# Self-limiting oxidation of a barrier precursor and of the electrode beneath it

Under the premises of comment 1, an oxide of thickness $x$ on a metal grows at the rate $dx/dt=u\,e^{x_1/x}$ as long as $x\ll x_1$. Here $u$ is a thermally activated velocity and $x_1$ a length set by the voltage across the oxide. Once the starting thickness has dropped out, the time needed to reach $x$ is $t\simeq[x^2/(x_1u)]\,e^{-x_1/x}$. Each comment below supplies one step of this result or of its extension to an electrode under a fully oxidised precursor.

### 1. On "field-assisted growth": the premises

The coordinate $\xi$ runs from the metal surface towards the gas. The elementary charge is $q_0$, and $k$ is Boltzmann's constant.

- **P1, geometry.** The oxide is planar and laterally uniform, and its thickness is a continuous variable. The temperature $T$ and the oxygen pressure are constant.
- **P2, electrons.** Electrons cross the oxide fast enough to stay in equilibrium between the metal and the oxygen adsorbed on the outer surface. Without electrostatic energy, their chemical potentials are $\mu_M$ in the metal and $\mu_O<\mu_M$ in the adsorbed layer. Neither depends on the charge transferred.
- **P3, electrostatics.** The oxide is a uniform linear dielectric without space charge.
- **P4, slow step.** The rate is set by the jump of a cation of charge $q>0$ from the metal surface to the first site in the oxide. The jump has length $2a$, with the saddle point midway. There are $N$ starting sites per unit area, each with an Arrhenius rate of attempt frequency $\nu$ and zero-field barrier $U$. The field shifts the energies of the sites and of the saddle, but changes neither their positions nor $\nu$.
- **P5, balance.** Apart from the factors due to the field, the flux of returning cations is a fraction $\theta$ of the outgoing flux, with $0\le\theta\le1$. Each cation of the net flux adds a volume $\Omega$ of oxide.

### 2. On "the field is $V/x$": why the voltage stays fixed

Electrons pass from the metal to the adsorbed oxygen, so the outer surface becomes negative. Put the electrostatic potential at zero in the metal and at $-V$ on the outer surface. An electron there gains the electrostatic energy $q_0V$, and the equilibrium of P2 requires $\mu_O+q_0V=\mu_M$. Hence

$$V=\frac{\mu_M-\mu_O}{q_0}>0 .$$

This voltage, the Mott potential, does not contain the thickness. By P3 and Gauss's law the field is the same throughout the oxide. It points from the metal to the gas and has the magnitude

$$\mathcal E=\frac{V}{x}. \tag{1}$$

The field therefore drives cations away from the metal, and it weakens as the oxide thickens.

### 3. On "$x_1=qaV/kT$": why half the jump length appears

In the field (1) a cation at $\xi$ has the electrostatic energy $-q\mathcal E\xi$. Relative to the starting site, the saddle at $\xi=a$ is lowered by $qa\mathcal E$ and the final site at $\xi=2a$ by $2qa\mathcal E$. An Arrhenius rate depends on the height of the saddle above the site from which the jump starts. The outward barrier thus falls by $qa\mathcal E$, while the return barrier rises by $2qa\mathcal E-qa\mathcal E=qa\mathcal E$.

By P4 and P5 the net flux of cations per unit area is

$$J=N\nu\,e^{-U/kT}\left(e^{qa\mathcal E/kT}-\theta\,e^{-qa\mathcal E/kT}\right).$$

The thickness grows at the rate $\Omega J$. Define

$$u=\Omega N\nu\,e^{-U/kT},\qquad x_1=\frac{qaV}{kT},\qquad z=\frac{x_1}{x}. \tag{2}$$

With (1), the growth law becomes

$$\frac{dx}{dt}=u\left(e^{z}-\theta\,e^{-z}\right). \tag{3}$$

The number $z$ is the lowering of the barrier in units of $kT$, and $x_1$ is the thickness at which that lowering equals $kT$. The thin-oxide limit $x\ll x_1$ is the limit $z\gg1$.

Activated hopping in P4 requires a remaining barrier $U-qaV/x$ large compared with $kT$. The clock is therefore started at a finite thickness $x_0$, with $z_0=x_1/x_0$ and

$$\frac{U}{kT}-z_0\gg1 . \tag{4}$$

Since $z$ decreases during growth, a film that meets (4) at the start continues to meet it.

### 4. On "drop the return jumps": what this costs

Separating the variables in (3), with $s$ as the running thickness, gives

$$t=\frac1u\int_{x_0}^{x}\frac{e^{-x_1/s}}{1-\theta\,e^{-2x_1/s}}\,ds .$$

Let $t_f$ be the same integral with $\theta=0$. For $s\le x$ the denominator lies between $1-e^{-2z}$ and $1$, where $z$ belongs to the final thickness. Therefore

$$t_f\le t\le\frac{t_f}{1-e^{-2z}} . \tag{5}$$

For $z\gg1$ the return jumps change the time by a relative amount of at most about $e^{-2z}$, whatever the value of $\theta$ between 0 and 1. With this error, (3) reduces to the Cabrera–Mott law

$$\frac{dx}{dt}=u\,e^{x_1/x}. \tag{6}$$

### 5. On "integrating": where the prefactor comes from

The solution of (6) is

$$t_f=\tau(x)-\tau(x_0),\qquad \tau(x)=\frac1u\int_0^x e^{-x_1/s}\,ds . \tag{7}$$

The lower limit zero in $\tau$ is a choice of antiderivative. The interval below $x_0$ cancels in the difference, so the rate law is not applied where (4) is violated.

The integrand is largest at the upper limit. To measure the distance from that limit in the exponent, set $w=x_1/s-z$. Then $s=x_1/(z+w)$ and $ds=-x_1\,dw/(z+w)^2$, and $w$ runs from infinity to zero as $s$ runs from zero to $x$. This gives

$$\tau(x)=\frac{x_1}{u}\,e^{-z}\int_0^\infty\frac{e^{-w}}{(z+w)^2}\,dw .$$

Taking $z^{-2}$ out of the integral and using $x_1/z^2=x^2/x_1$ yields

$$\tau(x)=\tau_a(x)\,F(z),\qquad \tau_a(x)=\frac{x^2}{x_1u}\,e^{-x_1/x}, \tag{8}$$

$$F(z)=\int_0^\infty\frac{e^{-w}\,dw}{(1+w/z)^2}=z\,e^{z}E_2(z). \tag{9}$$

Here $E_2(z)=\int_1^\infty v^{-2}e^{-zv}\,dv$ is the second exponential integral, and the last equality follows from $v=1+w/z$. The integrand of $F$ increases with $z$ and stays below $e^{-w}$. Hence $F$ increases with $z$ and is less than 1.

The prefactor in (8) has a direct meaning. By (6), the logarithm of the rate has the slope $-x_1/x^2$ with respect to thickness, so $x^2/x_1$ is the local decay length of the rate. The time $\tau_a$ is the time needed to grow one such length at the final rate $u\,e^{z}$.

### 6. On "for $x\ll x_1$": an error bound

Differentiating $\tau_a$ gives

$$\frac{d\tau_a}{dx}=\frac1u\left(1+\frac{2x}{x_1}\right)e^{-x_1/x}.$$

This is the integrand of (7) multiplied by $1+2x/x_1$. Write $\Delta=\tau_a(x)-\tau_a(x_0)$ and integrate from $x_0$ to $x$. On this interval the extra factor lies between $1$ and $1+2/z$, so

$$t_f\le\Delta\le\left(1+\frac2z\right)t_f . \tag{10}$$

As an inequality between integrals, (10) also holds for $x_0\to0$, where $\tau$ and $\tau_a$ both vanish. It then reads

$$\frac{z}{z+2}\le F(z)\le1, \tag{11}$$

which proves that $F\to1$ as $z\to\infty$. Combining (10) with (5) encloses the time given by the full law (3):

$$\frac{\Delta}{1+2/z}\le t\le\frac{\Delta}{1-e^{-2z}} . \tag{12}$$

Both bounds approach $\Delta$ for $z\gg1$.

The starting thickness enters $\Delta$ through the ratio

$$\frac{\tau_a(x_0)}{\tau_a(x)}=\left(\frac{x_0}{x}\right)^2e^{-(z_0-z)},$$

which is small once $z_0-z\gg1$. Under P1 to P5 and condition (4), the result is therefore

$$\boxed{\,t\simeq\frac{x^2}{x_1u}\,\exp\!\left(-\frac{x_1}{x}\right)\,}\qquad z\gg1,\quad z_0-z\gg1 . \tag{13}$$

The first condition makes the oxide thin compared with $x_1$. The second says that the rate has fallen far below its starting value.

### 7. On "inverse-logarithmic": why the law is nearly so

From here on the growth law is (6), so that $t=t_f$. To keep the starting thickness, define $t_c=\tau_a(x_0)$. The thin-oxide relation $t\simeq\Delta$ becomes $t+t_c\simeq\tau_a(x)$, or

$$z^2e^{z}\simeq\frac{x_1}{u\,(t+t_c)} .$$

Taking logarithms gives

$$\frac{x_1}{x}\simeq\ln\frac{x_1}{u\,(t+t_c)}-2\ln\frac{x_1}{x}. \tag{14}$$

If the last term were constant, $1/x$ would be linear in $\ln t$ for $t\gg t_c$, which is the inverse-logarithmic law. That term changes by $2/z$ per unit change of $z$, and so it varies slowly when $z\gg1$.

To solve (14) for the thickness, take the square root of the relation before it and divide by 2. The left side becomes $(z/2)\,e^{z/2}$. The principal branch $W_0$ of the Lambert function, defined by $W_0(p)\,e^{W_0(p)}=p$ for $p>0$, then gives

$$x\simeq\frac{x_1}{2\,W_0\!\left(\dfrac12\sqrt{\dfrac{x_1}{u\,(t+t_c)}}\right)} . \tag{15}$$

By (10), $\Delta$ overestimates the time needed for a given thickness. Equation (15) therefore underestimates the thickness at a given time.

The slope of the inverse-logarithmic plot can be found without the thin-oxide approximation. Introduce the shifted time $t'=t+\tau(x_0)$, which equals $\tau(x)$ by (7). Equations (7) and (8) give

$$\frac{d\ln t'}{dx}=\frac{e^{-z}}{u\,\tau(x)}=\frac{x_1}{x^2F(z)} .$$

Since $d(1/x)=-dx/x^2$, it follows that

$$\frac{d(1/x)}{d\ln t'}=-\frac{F(z)}{x_1}. \tag{16}$$

Integration from a reference point $(t'_r,x_r)$ yields

$$\frac1x=\frac1{x_r}-\frac{\bar F}{x_1}\ln\frac{t'}{t'_r}, \tag{17}$$

where $\bar F$ is the mean of $F$ over the interval of $\ln t'$. Because $F$ is monotonic, $\bar F$ lies between its values at the two ends. By (11), the magnitude of the slope falls short of $1/x_1$ by a fraction of at most $2/(z+2)$, with $z$ taken at the greater thickness. This is the quantitative content of "nearly".

### 8. On "self-limiting": what is limited

The rate (6) is positive at every thickness, and $\tau(x)$ is finite for every finite $x$. The model thus has no thickness at which growth stops. What it limits is the response of the thickness to further exposure. Multiplying (16) by $-x$ gives

$$\frac{d\ln x}{d\ln t'}=\frac{F(z)}{z}<\frac1z .$$

A small relative change of the shifted time produces a relative change of thickness that is smaller by more than the factor $z$.

A limiting thickness is defined by choosing a threshold rate $r$ below which growth is regarded as finished. Setting (6) equal to $r$ and inserting (2) gives

$$x_L=\frac{x_1}{\ln(r/u)}=\frac{qaV}{U-kT\ln(\Omega N\nu/r)} . \tag{18}$$

This thickness lies in the thin-oxide range when $\ln(r/u)\gg1$. It depends logarithmically on the chosen threshold, and at fixed $U$, $V$ and $\Omega N\nu>r$ it increases with temperature.

### 9. On "after the precursor is consumed": the same law with a shifted thickness

Let the precursor be a metal film of thickness $h$, with volume $\omega_p$ per atom in the metal and $\Omega_p$ per cation in its oxide. Conservation of metal atoms fixes the final barrier thickness at $d=h\,\Omega_p/\omega_p$. The precursor is used up at the time given by (7) for $x=d$, evaluated with the precursor's parameters. If $d$ is less than the precursor's $x_L$, this happens while the rate still exceeds $r$.

Further exposure acts on the electrode beneath. Two more premises describe this stage.

- **P6, electrode.** The electrode is one effective metal with a single kind of cation. It obeys P1, P2, P4 and P5 with its own $q$, $a$, $V$, $U$, $\nu$, $N$ and $\Omega$. Its oxide forms a layer of mean thickness $y$ between the metal and the barrier. Oxygen reaches this layer without limiting the rate, and $d$ stays constant.
- **P7, two dielectrics.** The electrode oxide and the barrier each obey P3, with relative permittivities $\varepsilon_e$ and $\varepsilon_b$, and their interface carries no free charge. The cation jump feels the field of the electrode oxide at every $y\ge0$.

From now on $x_1$ and $u$ refer to the electrode, and $t$ is counted from the consumption of the precursor. Continuity of the electric displacement and addition of the two voltage drops give

$$\varepsilon_e\mathcal E_e=\varepsilon_b\mathcal E_b,\qquad \mathcal E_e\,y+\mathcal E_b\,d=V .$$

Eliminating the barrier field $\mathcal E_b$ leaves

$$\mathcal E_e=\frac{V}{x_0+y},\qquad x_0=\frac{\varepsilon_e}{\varepsilon_b}\,d . \tag{19}$$

This is (1) with the effective thickness $x=x_0+y$. Since $dx/dt=dy/dt$, equations (2) to (18) carry over with this $x$. The finished barrier acts as a starting thickness, and the electrode oxide follows from

$$t=\tau(x_0+y)-\tau(x_0). \tag{20}$$

For $t\gg t_c$, equation (15) makes $x$ independent of $x_0$. In that range an extra barrier thickness $\delta d$ reduces $y$ by $(\varepsilon_e/\varepsilon_b)\,\delta d$, provided that $t\gg t_c$ holds for the thicker barrier too.

### 10. On "the first electrode oxide": a direct logarithm

At the start of this stage $z_0-z$ is small, so the second condition of (13) is not yet met. With $\ell=x_0^2/x_1$, the exponent in (6) can be written as the identity

$$\frac{x_1}{x_0+y}=z_0-\frac y\ell+\frac{z_0\,y^2}{x_0\,(x_0+y)} .$$

While $z_0y^2/x_0^2\ll1$ the last term may be dropped, leaving $dy/dt=v_0\,e^{-y/\ell}$ with the initial rate $v_0=u\,e^{z_0}$. Integration from $y=0$ gives $t=(\ell/v_0)(e^{y/\ell}-1)$. By (8), $\ell/v_0$ equals $\tau_a(x_0)=t_c$, so

$$y\simeq\ell\,\ln\!\left(1+\frac{t}{t_c}\right). \tag{21}$$

The dropped term is positive and raises the rate, so (21) is a lower bound on the solution of (20) at every time. The electrode oxide grows linearly, as $v_0t$, for $t\ll t_c$, and slows down once $t$ passes $t_c$.

Since $t_c\propto x_0^2\,e^{-x_1/x_0}$ and $x_0\propto d$, the sensitivity of this time to the barrier thickness is

$$\frac{\partial\ln t_c}{\partial\ln d}=z_0+2 .$$

### 11. Numerical illustration: a model CoFe electrode

A CoFe electrode lies under a precursor that has just been converted into a barrier of thickness $d$ = 1.0 nm. The exposure to oxygen continues at $T$ = 300 K. The alloy is treated as the effective metal of P6. All parameters in the following table are assumed, so the results belong to this model and not to real CoFe.

| Assumed parameter | Value |
|---|---|
| Cation charge $q/q_0$ | 2 |
| Half jump length $a$ | 0.25 nm |
| Mott potential $V$ | 1.5 V |
| Zero-field barrier $U$ | 1.4 eV |
| Attempt frequency $\nu$ | 1.0 × 10¹³ s⁻¹ |
| Site density $N$ | 10 nm⁻² |
| Oxide volume per cation $\Omega$ | 0.02 nm³ |
| Permittivity $\varepsilon_e$ | 12 |
| Permittivity $\varepsilon_b$ | 10 |

Equations (2) and (19) give $x_1$ = 29.0 nm, $u$ = 6.05 × 10⁻¹² nm/s and $x_0$ = 1.20 nm. Thus $z_0$ = 24.2, and the remaining barrier at the start is 30.0 times $kT$, which meets (4). The initial rate is $v_0$ = 0.191 nm/s, the decay length is $\ell$ = 0.0496 nm, and $t_c$ = 0.260 s.

The next table compares the solution of (20) with the thin-oxide form (15) and the direct logarithm (21). The values of $z$ and $F$ belong to the solution of (20).

| $t$ (s) | $y$ from (20) (nm) | $y$ from (15) (nm) | $y$ from (21) (nm) | $z$ | $F(z)$ |
|---|---|---|---|---|---|
| 1 | 0.080 | 0.077 | 0.078 | 22.7 | 0.922 |
| 10 | 0.200 | 0.195 | 0.183 | 20.7 | 0.915 |
| 100 | 0.356 | 0.349 | 0.296 | 18.6 | 0.907 |
| 1000 | 0.551 | 0.541 | 0.410 | 16.6 | 0.897 |
| 10000 | 0.799 | 0.784 | 0.524 | 14.5 | 0.885 |

Both approximations lie below the solution of (20), as derived. In the last row the return jumps change the time by a fraction of at most 2.5 × 10⁻¹³. For the thickness of that row, (13) gives 1.13 times the time in the table, within the factor $1+2/z$ = 1.14. Between the last two rows the slope factor in (17) is $\bar F$ = 0.891, against 1 for a purely inverse-logarithmic law of slope $-1/x_1$.

The electrode oxide thickness $y$ from (20), (15) and (21) is plotted against $t$ on a logarithmic axis, for $d$ = 1.0 nm, $T$ = 300 K and the assumed parameters. The three curves nearly coincide up to about $t_c$ = 0.260 s, beyond which the direct logarithm becomes a straight line while the solution of (20) keeps bending upwards. The thin-oxide form follows that solution closely from below, and at $t$ = 10000 s it gives 0.784 nm against 0.799 nm, whereas the direct logarithm reaches only 0.524 nm.

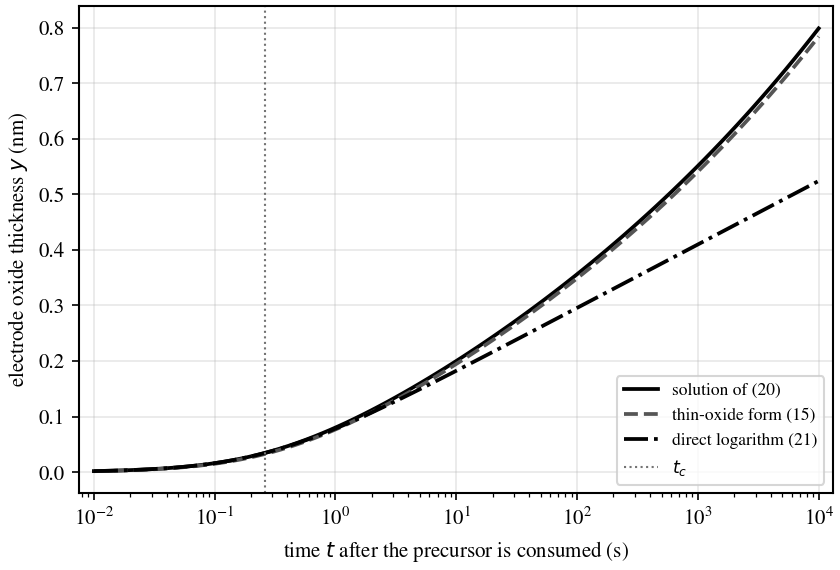

With a chosen threshold $r$ = 0.0001 nm/s, equation (18) gives $x_L$ = 1.75 nm. This corresponds to 0.546 nm of electrode oxide, reached after 940 s.

If the electrode oxide is to stay below 0.2 nm, (20) allows an exposure of 9.98 s after the precursor is consumed. Under a barrier of 1.2 nm, with all other parameters unchanged, the allowed exposure is 268 s, longer by a factor of 27.